\section*{Partial discharge between two enamelled wires}

\textbf{Lecturer:} Here is the problem. Two enamelled copper wires lie side by side in air. Treat the facing strip as flat, with area $S=1\ \mathrm{mm^2}$, an air gap $t=50\ \mathrm{\mu m}$ and an enamel coat of 40 $\mathrm{\mu m}$ on each wire. The distance from copper to copper is then $d=130\ \mathrm{\mu m}$. The air pressure is $p=100\ \mathrm{kPa}$. An inverter first raises the voltage between the wires from zero to $+V_p$, then switches it between $+V_p$ and $-V_p$, with $V_p=1600\ \mathrm{V}$ and frequency $f=10\ \mathrm{kHz}$.

The model's parameters are assumed: relative permittivity of the enamel $k=3.5$; ionisation coefficients of the gas $A=11\ \mathrm{Pa^{-1}\,m^{-1}}$ and $B=270\ \mathrm{V\,Pa^{-1}\,m^{-1}}$; secondary-emission yield $\gamma=0.01$; and residual gap voltage after a discharge $U_r=100\ \mathrm{V}$.

Find the inception voltage $V_i$, the apparent and true charge of one discharge, and the number of discharges per unit time.

\textbf{Student:} What may I take for granted about the discharge?

\textbf{Lecturer:} The gap starts uncharged and its field is uniform. A discharge strikes as soon as the magnitude of the gap voltage reaches the Paschen voltage $U_P$. It instantly lowers that magnitude to $U_r$ over the whole area. The enamel does not leak, and every switching edge is monotonic, without overshoot.

\textbf{Student:} Then I need $U_P$ first. Why should it depend on the product $pt$?

\textbf{Lecturer:} Use Townsend's ionisation coefficient, $\alpha=Ap\,e^{-Bp/E}$, with $E=U_P/t$. The discharge sustains itself when each avalanche releases one successor electron, $\gamma(e^{\alpha t}-1)=1$. Hence $\alpha t=\ln(1+1/\gamma)$, and solving for the voltage gives
\begin{equation}
U_P=\frac{Bpt}{\ln\left[\,Apt/\ln(1+1/\gamma)\right]} ,
\end{equation}
provided that the argument of the outer logarithm exceeds 1. Pressure and gap enter through $pt=5.00\ \mathrm{Pa\,m}$, so
\begin{equation}
U_P=\frac{(270\ \mathrm{V\,Pa^{-1}\,m^{-1}})(5.00\ \mathrm{Pa\,m})}{2.48}=545\ \mathrm{V}.
\end{equation}

\textbf{Student:} The gap fills a fraction $t/d$ of the distance. Why not give it that fraction of the voltage?

\textbf{Lecturer:} Because the fields differ. Before the first discharge there is no free charge on the enamel surfaces, so the normal displacement is continuous and the gap field is $k$ times the enamel field. If $U$ is the gap voltage, the enamel takes $(U/t)(d-t)/k$. Adding the two voltages gives
\begin{equation}
V=U\left[1+\frac{d-t}{kt}\right],\qquad
V_i=U_P\left[1+\frac{d-t}{kt}\right].
\end{equation}
With the data,
\begin{equation}
V_i=(545\ \mathrm{V})\left[1+\frac{80.0\ \mathrm{\mu m}}{3.5\times 50\ \mathrm{\mu m}}\right]=794\ \mathrm{V}.
\end{equation}
The inverter's peak lies above this value, so the gap discharges.

The step from $U_P$ to $V_i$ is plotted here for other air gaps, with the pressure held at 100 $\mathrm{kPa}$, the enamel at 40 $\mathrm{\mu m}$ on each wire and $k=3.5$. Over this range $U_P$ rises with the gap, but $V_i$ has a minimum at a gap narrower than ours. In still narrower gaps the enamel takes so large a share of the voltage that $V_i$ rises again, although $U_P$ keeps falling.

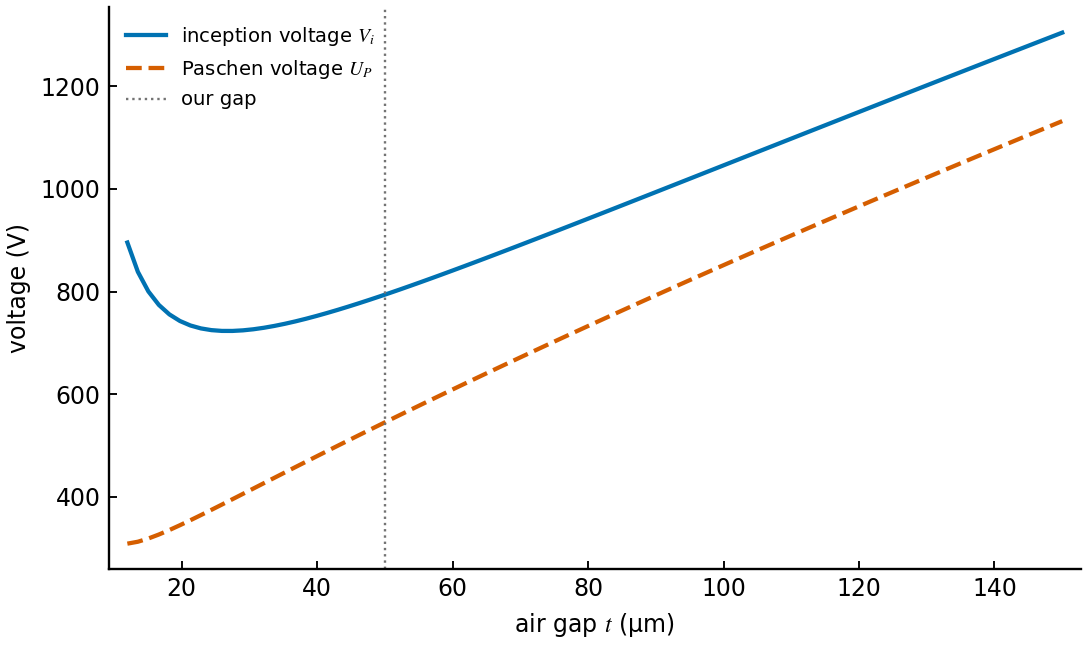

\textbf{Student:} This is called a three-capacitance model. I count two: gap and enamel.

\textbf{Lecturer:} The third, $C_a$, is the remaining capacitance between the wires, in parallel with our strip. The gap is $C_c$, and the two enamel coats in series form $C_b$:
\begin{equation}
C_c=\frac{\varepsilon_0S}{t},\qquad C_b=\frac{k\varepsilon_0S}{d-t}.
\end{equation}
With $\varepsilon_0=8.854\ \mathrm{pF/m}$ and $1\ \mathrm{mm^2/\mu m}=1\ \mathrm{m}$,
\begin{equation}
C_c=\frac{(8.854\ \mathrm{pF/m})(1\ \mathrm{mm^2})}{50\ \mathrm{\mu m}}=0.177\ \mathrm{pF},
\end{equation}
\begin{equation}
C_b=\frac{3.5\,(8.854\ \mathrm{pF/m})(1\ \mathrm{mm^2})}{80.0\ \mathrm{\mu m}}=0.387\ \mathrm{pF}.
\end{equation}

\textbf{Student:} You gave no value for $C_a$. How can I finish without it?

\textbf{Lecturer:} Let the source hold $V$ fixed during the discharge. The charge on the positive wire is $C_aV+C_b(V-U)$. When $U$ falls by $\Delta U=U_P-U_r$, the first term stays put and the second grows. The source therefore supplies the apparent charge
\begin{equation}
q=C_b\,\Delta U .
\end{equation}

\textbf{Student:} Is that not the charge that crosses the gap?

\textbf{Lecturer:} No. The gap surface facing the positive wire carries the net charge $C_cU-C_b(V-U)$. When $U$ falls by $\Delta U$, that surface loses
\begin{equation}
q_{\mathrm{true}}=(C_b+C_c)\,\Delta U .
\end{equation}
Here $\Delta U=545\ \mathrm{V}-100\ \mathrm{V}=445\ \mathrm{V}$, and therefore
\begin{equation}
q=(0.387\ \mathrm{pF})(445\ \mathrm{V})=172\ \mathrm{pC},
\end{equation}
\begin{equation}
q_{\mathrm{true}}=(0.564\ \mathrm{pF})(445\ \mathrm{V})=251\ \mathrm{pC}.
\end{equation}

\textbf{Student:} I expected the apparent charge to be a tiny part of the true one.

\textbf{Lecturer:} Look at the ratio:
\begin{equation}
\frac{q}{q_{\mathrm{true}}}=\frac{C_b}{C_b+C_c}=\frac{U_P}{V_i}=0.69.
\end{equation}
It is small when $C_b\ll C_c$, which means $kt\ll d-t$. Our gap does not meet that condition, and more than half of the true charge appears at the terminals.

\textbf{Student:} Now the rate. Each edge carries the voltage through the threshold once. Why not two discharges per period?

\textbf{Lecturer:} Because the gap recharges while the edge is still moving. Let $U_{\mathrm{peak}}$ be the peak gap voltage that would occur without discharges:
\begin{equation}
U_{\mathrm{peak}}=\frac{V_p}{1+(d-t)/(kt)}=\frac{1600\ \mathrm{V}}{1.457}=1098\ \mathrm{V}.
\end{equation}
On the first rise from zero, the first discharge comes at $U_P$ on this undisturbed scale, and each further one after another $\Delta U$. Their number is
\begin{equation}
n_0=\left\lfloor\frac{U_{\mathrm{peak}}-U_r}{\Delta U}\right\rfloor
=\left\lfloor\frac{1098\ \mathrm{V}-100\ \mathrm{V}}{445\ \mathrm{V}}\right\rfloor
=\lfloor 2.24\rfloor=2,
\end{equation}
where the brackets mean rounding down. The gap is left at $w=U_{\mathrm{peak}}-n_0\Delta U=208\ \mathrm{V}$.

\textbf{Student:} So the next edge gives 2 again?

\textbf{Lecturer:} It gives twice as many, because it sweeps the undisturbed voltage through $2U_{\mathrm{peak}}$. The first reverse discharge needs a sweep of $w+U_P$, and each further one another $\Delta U$. The count is
\begin{equation}
n=\left\lfloor\frac{2U_{\mathrm{peak}}-w-U_r}{\Delta U}\right\rfloor
=\left\lfloor\frac{U_{\mathrm{peak}}-U_r}{\Delta U}+n_0\right\rfloor=2n_0 .
\end{equation}

\textbf{Student:} Does that last, or does charge build up from edge to edge?

\textbf{Lecturer:} Follow the gap voltage. It ends the edge at $w-2U_{\mathrm{peak}}+2n_0\Delta U=-w$, the mirror image of its start. The next edge repeats the count with signs reversed. Two edges per period give the rate
\begin{equation}
\dot N=4f\left\lfloor\frac{U_{\mathrm{peak}}-U_r}{U_P-U_r}\right\rfloor .
\end{equation}
Since $1\ \mathrm{kHz}=1\ \mathrm{ms^{-1}}$,
\begin{equation}
\dot N=4\,(10\ \mathrm{ms^{-1}})(2)=80\ \mathrm{ms^{-1}}.
\end{equation}

\textbf{Student:} My notes have the same fraction without the rounding. Which one do I use?

\textbf{Lecturer:} The unrounded form, $4f(U_{\mathrm{peak}}-U_r)/(U_P-U_r)$, is an estimate. Rounding down removes less than 1 from the fraction, so the estimate exceeds the count by less than $4f$. Here it gives 90 $\mathrm{ms^{-1}}$ instead of 80 $\mathrm{ms^{-1}}$.

\textbf{Student:} And a sine wave of the same peak and frequency?

\textbf{Lecturer:} The same rate. The count used the extremes and the monotonic path between them, and a sine wave shares both. For this model gap, then, the answers are $V_i=794\ \mathrm{V}$, $q=172\ \mathrm{pC}$, $q_{\mathrm{true}}=251\ \mathrm{pC}$ and $\dot N=80\ \mathrm{ms^{-1}}$.